Field in an ellipsoidal void of a gate oxide: response to shape, permittivity and field direction

QUESTION

A model gate oxide is an unbounded, linear, isotropic dielectric without free charge, of assumed relative permittivity ε = 20. It contains one empty ellipsoidal void with assumed semi-axes a = 1.5 nm, b = 1.0 nm and c = 0.5 nm along x, y and z. Far from the void the static field E₀ is uniform. All numbers below belong to this model.

Find the gain g = |E_in|/|E₀| of the cavity field E_in for E₀ along each axis. Then predict by reasoning, and afterwards calculate, the sign and size of the effect of each separate change:

1. All three semi-axes are doubled.
2. The short semi-axis c is reduced by 10 %.
3. The long semi-axis a is increased by 10 %.
4. The permittivity ε is doubled.
5. E₀ is turned from the z axis towards the x axis by β = 45°.

Use SI units. Report each response as δ ln g = ln(g_new/g_old), expressed in percent.

SOLUTION

A. Depolarization factors

Write D = ε₀εE + P, with P = 0 in the oxide and P = ε₀(1 − ε)E_in in the void. The void then acts as a body of excess polarization P in a homogeneous medium of permittivity ε₀ε. Define

Δ(s) = √[(s + a²)(s + b²)(s + c²)].

By Dirichlet's formula, an ellipsoid of uniform charge density ρ in this medium has the interior potential

V = [ρabc/(4ε₀ε)] ∫₀^∞ [1 − x²/(s + a²) − y²/(s + b²) − z²/(s + c²)] ds/Δ.

A uniform polarization P along x is the limit of two such bodies of opposite charge, slightly displaced. Its potential is −(P/ρ)∂V/∂x, so its interior field is uniform and equals −L_a P/(ε₀ε), where

L_a = (abc/2) ∫₀^∞ ds/[(s + a²)Δ] = (abc/3) R_D(b², c², a²).   (1)

Here Carlson's integral is

R_D(t₁, t₂, t₃) = (3/2) ∫₀^∞ ds/[(s + t₃)√((s + t₁)(s + t₂)(s + t₃))].

L_b and L_c follow by putting b² or c² in the last place. Let r_i denote the semi-axis belonging to L_i. Since Σ_i 1/(s + r_i²) = 2Δ′/Δ and Δ(0) = abc,

L_a + L_b + L_c = abc ∫₀^∞ Δ′ ds/Δ² = 1.   (2)

The integrands are positive, and the shortest axis has the largest one. Hence 0 < L_a < L_b < L_c < 1 for a > b > c.

For this ordering put

q = √(a² − c²),  φ = arccos(c/a),  k² = (a² − b²)/(a² − c²),  w = √(1 − k² sin²θ).

The incomplete elliptic integrals of modulus k are F(φ, k) = ∫₀^φ dθ/w and E(φ, k) = ∫₀^φ w dθ. The substitution s + a² = q²/sin²θ gives s + c² = q²/tan²θ and ds/Δ = −2dθ/(qw), with θ running from φ to 0. Thus

L_a = (abc/q³) ∫₀^φ sin²θ dθ/w,  L_c = (abc/q³) ∫₀^φ tan²θ dθ/w.

The identities k² sin²θ/w = 1/w − w and (1 − k²) tan²θ/w = d(w tan θ)/dθ − w, with w = b/a and tan θ = q/c at θ = φ, give

L_a = abc [F(φ, k) − E(φ, k)]/[(a² − b²)q],
L_c = b [b − ac E(φ, k)/q]/(b² − c²),   (3)

and L_b follows from (2).

B. Cavity field

For E₀ along axis i, a uniform interior field must satisfy E_in = E₀ − L_i P/(ε₀ε). By the uniqueness theorem of electrostatics, this self-consistent field is the solution. Inserting P gives

g_i = 1/(1 − ηL_i),  η = 1 − 1/ε.   (4)

Because 0 < η < 1, the gains obey 1 < g_a < g_b < g_c. The initial void has φ = 70.53°, k² = 0.625, F(φ, k) = 1.439 and E(φ, k) = 1.070. With η = 0.950:

Axis a: L_a = 0.1563, g_a = 1.174
Axis b: L_b = 0.2672, g_b = 1.340
Axis c: L_c = 0.5765, g_c = 2.211

C. Rules for prediction

Differentiating abc/Δ with respect to ln r_j multiplies it by s/(s + r_j²). For j ≠ i, equation (1) therefore gives

M_ij = ∂L_i/∂ ln r_j = (abc/2) ∫₀^∞ s ds/[(s + r_i²)(s + r_j²)Δ].

This is positive and symmetric in i and j: lengthening one axis raises the factors of the other two. By (2), it lowers its own factor by the sum of those increases. For unequal axes, partial fractions give

M_ij = (r_i² L_i − r_j² L_j)/(r_i² − r_j²),

so no new integral is needed: M_ab = 0.0676, M_ac = 0.104 and M_bc = 0.164. To first order in the changes of ln r_j and η,

δL_i = Σ_(j≠i) M_ij (δ ln r_j − δ ln r_i),   (5)

δ ln g_i = ηg_i δL_i + g_i L_i δη.   (6)

D. The five changes

1. All semi-axes doubled

Reasoning. All δ ln r_j are equal, so every term of (5) vanishes. The gains should not change.

Calculation. Multiply the axes by λ and substitute s = λ²s′ in (1). The prefactor supplies λ³, the differential λ² and the denominator λ⁵. The factors cancel for any λ > 0, so δ ln g_i = 0 on all three axes.

2. Short axis reduced

Reasoning. Here δ ln c = −0.105 is negative. By (5), L_a and L_b fall and L_c rises, so g_a and g_b fall and g_c rises. The predicted shift δL_c = −(M_ac + M_bc) δ ln c = 0.0282 balances the other two together. It also carries the largest weight ηg_i in (6), so g_c should respond most strongly.

Calculation. With c = 0.450 nm, (2) and (3) give L_a = 0.1456, L_b = 0.2501 and L_c = 0.6044. Equation (6) supplies the predicted responses and (4) the calculated ones:

g_a: predicted -1.22 %, calculated -1.19 %
g_b: predicted -2.20 %, calculated -2.15 %
g_c: predicted +5.93 %, calculated +6.02 %

The short semi-axis c is varied over a wider range in the figure, which shows the three gains from (2)–(4) at fixed a = 1.5 nm, b = 1.0 nm and ε = 20. The predicted signs hold throughout: as the void flattens, g_c rises ever more steeply, while g_a and g_b fall towards 1. In the other direction, g_b and g_c merge as c approaches b, where the void becomes a prolate spheroid.

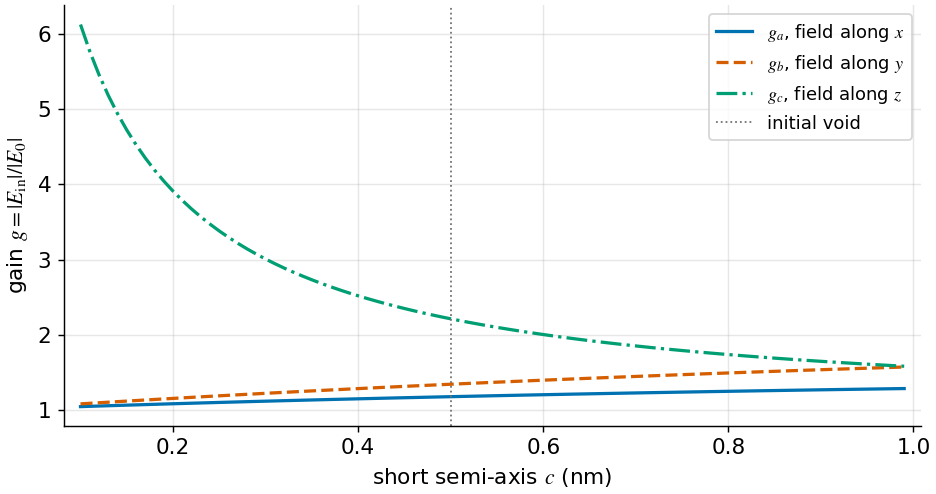

3. Long axis increased

Reasoning. Now δ ln a = 0.0953 is positive, so g_a falls while g_b and g_c rise. The integral for M_ij shows that M_ac < M_bc, because a > b. Per unit logarithmic change, lengthening a therefore raises g_c less than half as much as shortening c does. The ratio is M_ac/(M_ac + M_bc) = 0.388.

Calculation. With a = 1.65 nm, the factors are L_a = 0.1406, L_b = 0.2734 and L_c = 0.5860. The responses are:

g_a: predicted -1.82 %, calculated -1.74 %
g_b: predicted +0.82 %, calculated +0.80 %
g_c: predicted +2.08 %, calculated +2.01 %

4. Permittivity doubled

Reasoning. The factors (1) do not contain ε. The contrast η rises by δη = 1/(2ε) = 0.0250, so all three gains rise. By (6) each response is g_i L_i δη, which is largest along the short axis.

Calculation. Equation (4) gives δ ln g_i = −ln(1 − g_i L_i δη):

g_a: predicted +0.46 %, calculated +0.46 %
g_b: predicted +0.90 %, calculated +0.90 %
g_c: predicted +3.19 %, calculated +3.24 %

Doubling ε thus raises g_c less than change 2 does. As ε → ∞ at fixed shape, g_c approaches 1/(1 − L_c) = 2.362. In changes 2 to 4, each first-order prediction agrees with the calculated response to within a tenth of its size.

5. Applied field turned

Reasoning. By linearity, the x and z components of E₀ are multiplied separately by g_a and g_c. Since g_a < g_c, the gain must fall, and E_in must lie closer to the short axis than E₀ does. The magnitude of E_in is at least its projection on E₀, so

g(β) ≥ g_c cos²β + g_a sin²β = 1.693.

The response should lie between -26.7 % and zero.

Calculation. Adding the two components as vectors gives the gain and the angle β_in between E_in and the z axis:

g(β) = √(g_c² cos²β + g_a² sin²β) = 1.770,

tan β_in = (g_a/g_c) tan β,  β_in = 28.0°.

The response is ln[g(β)/g_c] = -22.2 %, inside the predicted interval. The cavity field is deflected from the applied field by 17.0° towards the short axis of the void.